# Neutralisation time of a floating conductor in bipolar ionised air

A floating metal part in ionised air loses its charge to the ions that it attracts. The six problems below derive the time constant, show why shape and capacitance drop out, find which premises this needs, and compare the decay of positive and negative charge when the two ion mobilities differ.

## Conventions and premises

$Q$ is the charge on the conductor, $e>0$ the elementary charge, and $E_n$ the field component along the outward normal, taken in the gas just outside the surface. The gas has permittivity $\varepsilon_0$. Ions are singly charged, with densities $n_+$, $n_-$ and mobilities $\mu_+$, $\mu_-$, all positive numbers. Two abbreviations are used throughout:

$$s_+=e\,n_+\mu_+,\qquad s_-=e\,n_-\mu_- .$$

The premises are:

1. **Drift.** Ions reach the surface by drift alone, with a velocity proportional to the field. The diffusive flux is left out, and the gas has no normal velocity at the solid surface.
2. **Supply.** The air supply holds the density of the attracted ions just outside the surface at one value, the same at every surface point and at all times.
3. **Surface.** Every arriving ion gives up its charge to the conductor. The conductor emits no ions.
4. **Enclosure.** Gas touches the whole surface. Problem 4 drops this premise.
5. **One sign.** $E_n$ has the same sign everywhere on the surface. Problem 5 drops this premise.

## Problem 1: the current to the surface

A conductor of arbitrary shape carries $Q>0$. Find $dQ/dt$. Then repeat the calculation for $Q<0$.

### Solution

For $Q>0$ the field points outward. A negative ion has the drift velocity $-\mu_-\mathbf E$, which points inward. Its charge is $-e$, so the current density of the negative ions is

$$\mathbf j_-=(-e)\,n_-\,(-\mu_-\mathbf E)=s_-\mathbf E .$$

This is an outward electric current, carried by negative charge moving inward. Positive ions drift outward. A current of positive ions through the surface would have to start on the conductor, and premise 3 excludes that. Their contribution is therefore zero, and

$$\frac{dQ}{dt}=-\oint s_-E_n\,dA=-s_-\oint E_n\,dA .$$

Premise 2 allowed $s_-$ to leave the integral. The closed surface hugs the conductor and encloses no gas, so Gauss's law gives $\oint E_n\,dA=Q/\varepsilon_0$, and

$$\frac{dQ}{dt}=-\frac{s_-}{\varepsilon_0}\,Q\qquad(Q>0).$$

For $Q<0$ the field points inward. Now the positive ions arrive, with current density $s_+\mathbf E$, and the negative ions leave. The same steps give

$$\frac{dQ}{dt}=-\frac{s_+}{\varepsilon_0}\,Q\qquad(Q<0).$$

The right-hand side is positive here, so a negative charge rises towards zero.

Two points follow from the derivation. First, the rate contains the conductivity of the attracted species, not the sum $s_++s_-$. Second, space charge further out in the gas does not enter Gauss's law for this surface. It can redistribute $E_n$ over the conductor, but as long as premises 2 and 5 hold it cannot change the total current at a given $Q$.

## Problem 2: the decay law and the ions it consumes

(a) Solve for $Q(t)$ from an initial charge $Q_0>0$ and find the time to reach a fraction $f$ of it.

(b) Evaluate the time constant for an assumed ion density $n_-=n$ of 10⁵ cm⁻³ and an assumed mobility $\mu_-$ of 1.6 cm²/(V s).

(c) How large a volume of gas, at density $n$, contains the negative ions needed to neutralise 10 nC?

### Solution

(a) The rate is proportional to $Q$ with a constant coefficient, so

$$Q(t)=Q_0\,e^{-t/\tau_P},\qquad \tau_P=\frac{\varepsilon_0}{e\,n_-\mu_-}.$$

The subscript $P$ marks the decay of a positive charge. Setting $Q=fQ_0$ gives

$$t_f=\tau_P\ln\frac1f .$$

A negative charge follows the same law with

$$\tau_N=\frac{\varepsilon_0}{e\,n_+\mu_+}.$$

Neither expression contains a length, an area or a capacitance.

(b) The assumed values give $\tau_P$ = 3.45 s. The initial current from 10 nC is $Q_0/\tau_P$ = 2.90 nA.

(c) Complete neutralisation takes $Q_0/e$ ions. At density $n$ they occupy the volume

$$\mathcal V=\frac{Q_0}{e\,n},$$

which is 0.624 m³. The drift picture gives the same volume. Ions cross the surface at the volume rate $\mu_-\oint E_n\,dA=\mu_-Q/\varepsilon_0$, and the integral over all times is

$$\int_0^\infty\frac{\mu_-Q_0}{\varepsilon_0}\,e^{-t/\tau_P}\,dt=\frac{\mu_-Q_0\tau_P}{\varepsilon_0}=\frac{Q_0}{e\,n}.$$

This volume states what premise 2 demands: over the whole decay, the air supply has to deliver the ions of a volume $\mathcal V$ to the surface. The volume grows with $Q_0$, while the time constant does not.

## Problem 3: a long rod against a sphere

A conducting prolate spheroid has half-length $a$ = 20 cm and half-width $b$ = 2 cm. It stands alone in gas without space charge.

(a) Find its surface charge density and the ratio of the field at the tip to the field at the equator.

(b) Integrate the ion current over the surface and confirm the time constant.

(c) Compare its capacitance with that of a sphere of radius $a$.

### Solution

(a) Newton's theorem for homoeoids states that a uniformly charged shell between two concentric, similar and similarly oriented ellipsoids has no field inside. Let the outer ellipsoid be larger by the factor $1+\delta$, with $\delta\to0$. The local thickness of the shell is then $\delta\,h$, where $h$ is the distance from the centre to the local tangent plane. The shell volume is $4\pi ab^2\delta$. A total charge $Q$ therefore has the surface density

$$\sigma=\frac{Q\,h}{4\pi ab^2}.$$

It leaves the interior free of field, as a conductor requires. Let $u$ run from 0 to $\pi$, with $z=a\cos u$ along the axis and the distance $b\sin u$ from it. Then

$$h=\frac{ab}{\sqrt{a^2\sin^2u+b^2\cos^2u}} .$$

This is $a$ at the tip and $b$ at the equator. Since $E_n=\sigma/\varepsilon_0$, the tip field exceeds the equatorial field by the factor $a/b$ = 10.

(b) The area of a ring is

$$dA=2\pi b\sin u\,\sqrt{a^2\sin^2u+b^2\cos^2u}\;du .$$

The square root cancels in the product, so that $\sigma\,dA=\tfrac12Q\sin u\,du$. For $Q>0$ the current of charge leaving the spheroid is

$$\oint s_-\frac{\sigma}{\varepsilon_0}\,dA=\frac{s_-Q}{2\varepsilon_0}\int_0^\pi\sin u\,du=\frac{s_-Q}{\varepsilon_0}=\frac{Q}{\tau_P}.$$

The strong field at the tips acts on a correspondingly small area. The local statement is sharper: the current density is $s_-\sigma/\varepsilon_0=\sigma/\tau_P$, so every patch of the surface is drained in proportion to the charge that it holds.

(c) The interior is an equipotential, so the potential of the conductor equals that at its centre. With $w=\cos u$ and $k=\sqrt{a^2-b^2}$,

$$V=\frac{Q}{4\pi\varepsilon_0}\int_0^1\frac{dw}{\sqrt{b^2+k^2w^2}}
=\frac{Q}{4\pi\varepsilon_0k}\ln\frac{a+k}{b},$$

and therefore

$$C=\frac{4\pi\varepsilon_0k}{\ln[(a+k)/b]} .$$

This is 7.40 pF for the spheroid, against $4\pi\varepsilon_0a$ = 22.3 pF for the sphere. Both have the time constant $\tau_P$. In circuit terms the gas acts as a resistance $V/I=\tau_P/C$. A larger capacitance comes with a smaller resistance, and their product stays fixed.

## Problem 4: one face on an insulating pad

A metal plate rests on an insulating pad above a grounded base. The pad lets no ions through and holds no free charge. The plate has capacitance $C_p$ to the base through the pad and $C_g$ through the gas, which carries no space charge. Ions reach the gas-side surface alone. Find the time constant for $Q>0$, and evaluate it for assumed values $C_g$ = 10 pF and $C_p$ = 30 pF.

### Solution

At plate potential $V$ the charge divides into $C_gV$ on the gas side and $C_pV$ on the pad side. Gauss's law applied to the gas-side surface gives the field flux $C_gV/\varepsilon_0$ into the gas. With $V=Q/(C_g+C_p)$,

$$\frac{dQ}{dt}=-\frac{C_gV}{\tau_P}=-\frac{C_g}{C_g+C_p}\,\frac{Q}{\tau_P},$$

so that

$$\tau_{\text{pad}}=\tau_P\left(1+\frac{C_p}{C_g}\right).$$

The assumed capacitances stretch the time constant from 3.45 s to 13.8 s. Charge facing the pad attracts no ions to itself. It has to move to the gas side before it can be neutralised. The geometry has returned through $C_p/C_g$, and it vanishes again for $C_p=0$. This is what premise 4 provides.

## Problem 5: a surface field of mixed sign

(a) Show that premise 5 holds for a charged conductor alone in gas without space charge.

(b) Write $dQ/dt$ for a conductor whose surface field has both signs. When does the exponential law survive?

(c) A conducting sphere of radius $R$ = 5 cm sits in a uniform external field $E_0$ = 1000 V/m, without space charge. Find its final charge and potential for equal ion densities, an assumed $\mu_+$ of 1.2 cm²/(V s), and $\mu_-$ as in Problem 2.

### Solution

(a) The potential outside is harmonic, equals $V$ on the conductor and vanishes at infinity. By the maximum principle it lies between 0 and $V$ everywhere outside. For $V>0$ it cannot rise on leaving the surface, hence $E_n\ge0$ at every point. For $V<0$ the signs are reversed.

(b) Let $\Phi_+$ be the integral of $E_n$ over the part with $E_n>0$, and $\Phi_-$ the integral of $|E_n|$ over the part with $E_n<0$. The first part collects negative ions and the second collects positive ions:

$$\frac{dQ}{dt}=-s_-\Phi_++s_+\Phi_-,\qquad \Phi_+-\Phi_-=\frac{Q}{\varepsilon_0}.$$

If $s_+=s_-=s$, the two terms combine to $-sQ/\varepsilon_0$. The exponential law then holds for every shape and every surrounding field. If $s_+\ne s_-$, the rate depends on $\Phi_+$ and $\Phi_-$ separately.

(c) With $\theta$ measured from the direction of the external field,

$$E_n=3E_0(\cos\theta+q),\qquad q=\frac{Q}{12\pi\varepsilon_0R^2E_0}.$$

For $|q|<1$ the field is positive where $\cos\theta>-q$. Integration over each part gives

$$\Phi_+=3\pi R^2E_0(1+q)^2,\qquad \Phi_-=3\pi R^2E_0(1-q)^2 .$$

The current vanishes when $s_+(1-q)^2=s_-(1+q)^2$, that is at

$$q_*=\frac{\sqrt{s_+}-\sqrt{s_-}}{\sqrt{s_+}+\sqrt{s_-}} .$$

The derivative of $s_+(1-q)^2-s_-(1+q)^2$ with respect to $q$ is negative for $|q|<1$, so the charge approaches this value from both sides. For equal densities $s_\pm$ may be replaced by $\mu_\pm$, which gives $q_*$ = −0.0718. The final charge is $12\pi\varepsilon_0R^2E_0q_*$ = −0.0599 nC. Relative to the undisturbed potential at the sphere's centre, the final potential is $3E_0Rq_*$ = −10.8 V. The more mobile negative ions leave a negative offset. For $E_0=0$ the offset vanishes.

## Problem 6: positive and negative decay compared

A floating metal blade for wafer handling is wholly surrounded by ionised air, and premises 1 to 5 hold. In one run it starts with $+Q_0$, in the other with $-Q_0$, where $Q_0$ = 10 nC. The attracted ions have the density $n$ of Problem 2 in both runs. The mobilities are the assumed values $\mu_+$ = 1.2 cm²/(V s) and $\mu_-$ = 1.6 cm²/(V s).

(a) Find both time constants and the times to reach one tenth of the initial charge.

(b) When do the magnitudes of the two charges differ most, and by how much?

(c) Keep the sum of the two ion densities at $2n$. Which densities make the two decays equal, and what is the common time constant?

### Solution

(a) The positive blade is neutralised by negative ions and the negative blade by positive ions:

$$\tau_P=\frac{\varepsilon_0}{e\,n\,\mu_-},\qquad \tau_N=\frac{\varepsilon_0}{e\,n\,\mu_+},\qquad r=\frac{\tau_N}{\tau_P}=\frac{\mu_-}{\mu_+}.$$

The time to one tenth is $\tau\ln10$ in each run.

| Initial charge | Neutralising ions | Time constant (s) | Time to one tenth (s) |
|---|---|---|---|
| $+Q_0$ | negative | 3.45 | 7.95 |
| $-Q_0$ | positive | 4.61 | 10.6 |

The negative charge takes longer by the factor $r$ = 1.33. The blade's shape and capacitance enter neither time.

(b) The negative run keeps the larger magnitude. The difference is

$$D(t)=Q_0\left(e^{-t/\tau_N}-e^{-t/\tau_P}\right).$$

It is zero at the start and tends to zero at late times. Setting $dD/dt=0$ gives $e^{t/\tau_P-t/\tau_N}=r$, and hence

$$t_*=\tau_P\,\frac{r\ln r}{r-1},\qquad \frac{D(t_*)}{Q_0}=r^{-1/(r-1)}\left(1-\frac1r\right).$$

The largest difference occurs at $t_*$ = 3.97 s and amounts to 1.05 nC, which is 10.5 % of the initial charge.

The gap between the two decaying charges widens until $t_*$ and then closes more slowly than it opened, with the negative run above the positive one throughout. The curves give the magnitudes of both charges and their difference $D(t)$ for $Q_0$ = 10 nC, $n$ = 10⁵ cm⁻³, $\mu_+$ = 1.2 cm²/(V s) and $\mu_-$ = 1.6 cm²/(V s).

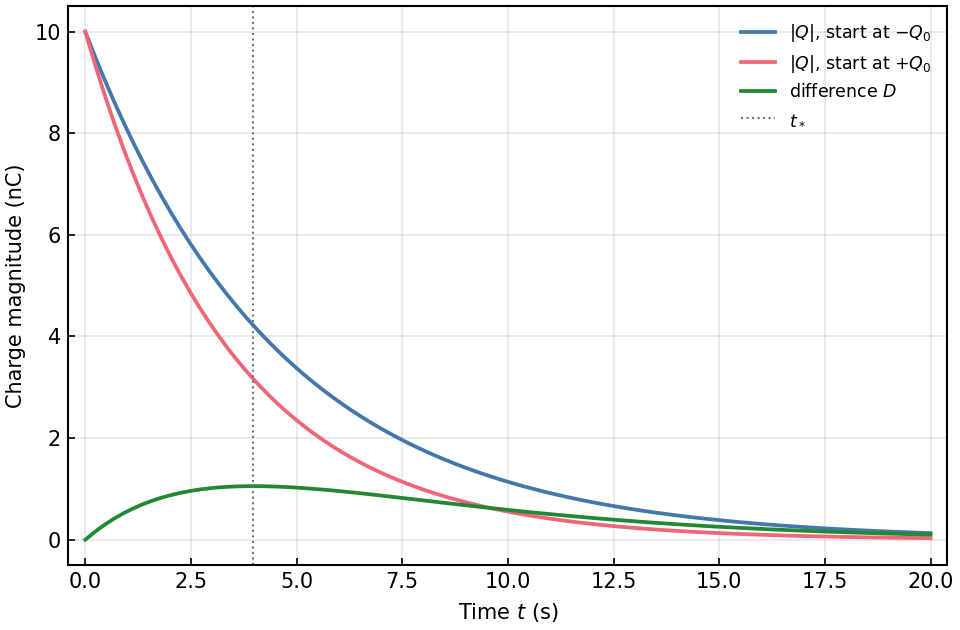

(c) Equal time constants require $n_+\mu_+=n_-\mu_-$. Together with $n_++n_-=2n$ this gives

$$n_+=\frac{2n\mu_-}{\mu_++\mu_-},\qquad n_-=\frac{2n\mu_+}{\mu_++\mu_-}.$$

The densities are $n_+$ = 1.14 × 10⁵ cm⁻³ and $n_-$ = 8.57 × 10⁴ cm⁻³. The less mobile species has to be the denser one. The common time constant is

$$\tau=\frac{\varepsilon_0(\mu_++\mu_-)}{2e\,n\,\mu_+\mu_-}=\frac{\tau_P+\tau_N}{2},$$

or 4.03 s. Equal densities thus give unequal decay times when the mobilities differ, whereas equal products $n\mu$ give equal ones. By Problem 5(b), equal products also remove the offset that an external field would otherwise leave on the blade.